Neutral-dopant conformality in a deep cylindrical hole

Result

Let the side wall and floor of a hole of depth H and diameter d bind a neutral dopant with sticking probability s. The ratio of the flux striking the floor to that striking the wall at the mouth is

C = 1/(cosh p + b sinh p), with p = √(3s) H/d and b = √(3s)/4. (1)

The premises are steady molecular flow at uniform temperature, diffuse re-emission, H ≫ d and a constant s ≪ 1. Depth z runs from the mouth (z = 0) to the floor (z = H), and primes denote derivatives with respect to z. Gas of density n(z) and mean speed v is taken to strike each surface with flux Γ = nv/4 and to move along the axis with flux −Dn′, where D = vd/3 is Knudsen's long-tube coefficient. The density n(0) is prescribed. At the floor −Dn′ = sΓ, so

n′(H) = −[3s/(4d)] n(H). (2)

A wrong attempt

Take the wall area per unit volume as 2/d (this is the wrong step). Diffusion then balances wall loss as

Dn″ = (2/d) sΓ, (W1)

so n″ = κ²n with κ = √(3s/2)/d. The solution obeying (2) is

n(z) = n(H)[cosh κ(H − z) + β sinh κ(H − z)], with β = √(6s)/4,

which gives the wrong ratio

C_w = 1/(cosh κH + β sinh κH). (W2)

The symptom

Molecules are not conserved. In a steady state the inflow Q_in = −(πd²/4)Dn′(0) must equal the sum of the floor uptake Q_floor = (πd²/4)sΓ(H) and the wall uptake Q_wall = πd s∫Γ dz, integrated from 0 to H. Integrating (W1) over the depth, multiplying by πd²/4 and using (2) gives instead

Q_in = Q_floor + Q_wall/2.

Half of the dopant bound to the wall never entered the hole.

The faulty line

The fault is in (W1). A slice of thickness Δz has wall area πdΔz and volume πd²Δz/4. Their ratio is 4/d, which is 2 divided by the radius; (W1) puts the diameter in place of the radius.

The mended derivation

The slice balance is

Dn″ = (4/d) sΓ, (3)

so n″ = k²n with k = √(3s)/d. Write the solution as

n(z) = n(H)[cosh k(H − z) + b sinh k(H − z)].

Then n′(H) = −kb n(H), and (2) fixes b = 3s/(4dk) = √(3s)/4. Since Γ is proportional to n, C = n(H)/n(0), and setting z = 0 gives (1) with p = kH. Integrating (3) gives Q_in = Q_floor + Q_wall, as conservation requires.

Size of the error

Consider phosphine in a polysilicon-lined hole with H/d = 20 and an assumed sticking probability s = 0.003 on wall and floor. The results belong to this model.

Mended: p = 1.90, b = 0.0237, C = 0.287.
Wrong: κH = p/√2 = 1.34, β = √2 b = 0.0335, C_w = 0.475.

The wrong profile has the surfaces binding 1.98 times as many molecules as enter. Each bound PH₃ molecule delivers one phosphorus atom, so the dose per unit area after time t is sΓt, and C is also the floor-to-top dose ratio. The slip predicts a floor dose of 47.5% of the top dose instead of 28.7%, an overestimate by a factor of 1.66.

The floor-to-top dose ratio is plotted on a logarithmic scale against H/d at fixed s = 0.003, from the mended result (1) and from the wrong result (W2), with the example at H/d = 20 marked. In deep holes both curves become straight lines, C falling as exp(−p) and C_w only as exp(−p/√2), so the factor by which the slip overestimates the floor dose keeps growing with depth.

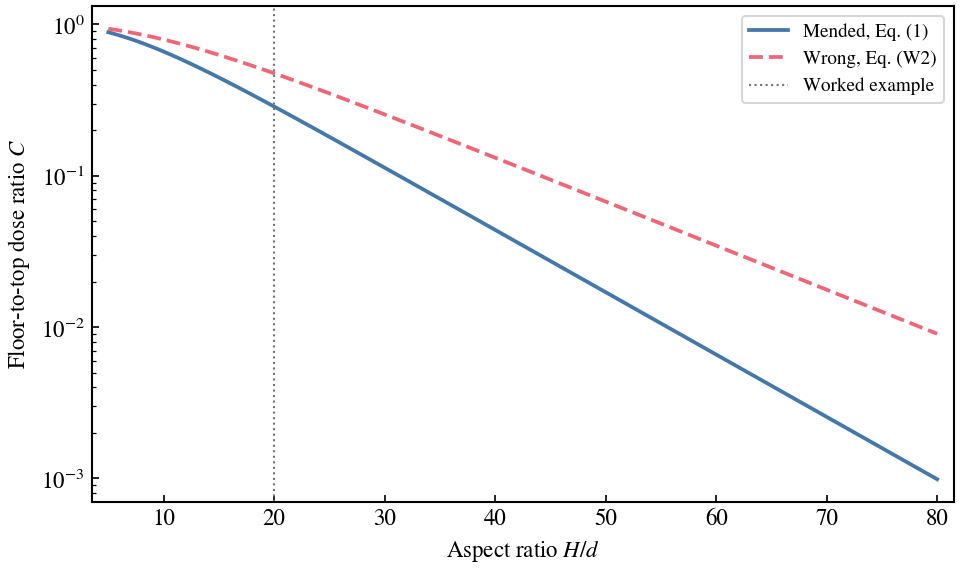

